# Three noise formulas for a half-transparent contact

The current through a small contact between two metal leads fluctuates, and three short formulas are in use for the strength of this noise at low frequency. We compared them with the exact result for a model contact: one conducting channel, independent electrons, both leads at temperature $T$, and a probability $\tau=\tfrac12$, the same at every energy, that an arriving electron crosses. The thermal formula $4kTG$, with $k$ Boltzmann's constant and $G$ the conductance, ignores the voltage $V$. It is exact without bias, which singles out curve B at the left edge of the figure. The other two formulas are proportional to the current $I=GV$ and so vanish with it. The formula $2eI$, with $e$ the elementary charge, treats the crossings as independent random events, like raindrops on a roof. At high bias, however, electrons arrive in a nearly regular stream, and chance enters only when each one crosses or turns back. This reduces the noise by the factor $1-\tau$ and gives $2eI(1-\tau)$. That is curve A, which approaches the dashed line at the right, while $2eI$, curve C, heads for twice the exact noise. The heights of A and C at any one bias therefore reveal the transmission: at $eV/kT=10$ they are about 0.83 and 1.67, so $1-\tau\approx0.83/1.67\approx0.50$.

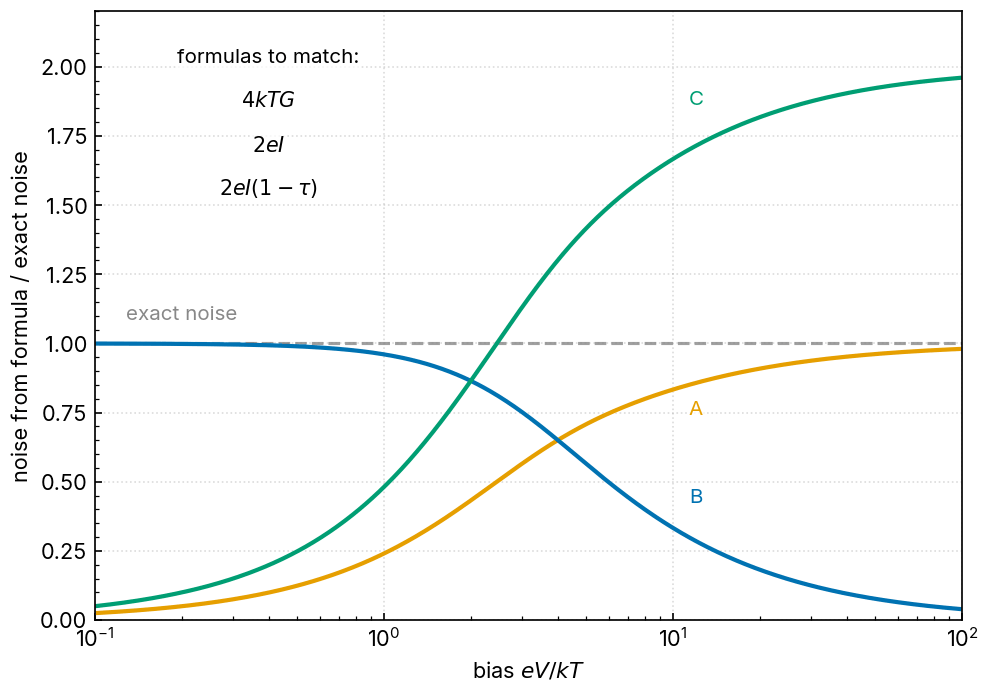

**Figure 1.** Noise predicted by three formulas, divided by the exact noise of the model contact ($\tau=\tfrac12$), against the bias energy $eV$ in units of the thermal energy $kT$. The bias axis is logarithmic. On the dashed line a formula is exact; above it the noise is overestimated, below it underestimated. The text assigns the formulas to curves A, B and C.

Each formula is the most accurate of the three in some range of bias. B is closest to the dashed line up to its crossing with C. Setting $2eGV=4kTG$ places this crossing at $eV=2kT$, whatever the transmission; at 1 K that is 0.17 mV. Beyond it, $2eI$ takes the lead, and at one bias, where C cuts the dashed line, it is even exact. Two errors cancel there: the formula leaves out the thermal noise that remains at zero bias, and it exaggerates the randomness of the crossings. The position of this cancellation depends on $\tau$, so the agreement does not show that electrons cross independently. The lead of $2eI$ ends when C lies as far above the line as A lies below it. Since C is always twice as high as A here, this requires $2A-1=1-A$, or $A=\tfrac23$. Following curve A up to that height gives the bias at which $2eI(1-\tau)$ takes over, slightly to the right of the crossing of A and B. At this changeover even the best formula is wrong by a third. The choice also depends on the accuracy needed. If 10% is the limit, C leaves the permitted band, from 0.90 to 1.10, just below $eV/kT=3$, and A enters it only just below 20. Over this more than sixfold range of voltage none of the three formulas is good enough, and the full expression, which contains both thermal noise and chance transmission, is needed.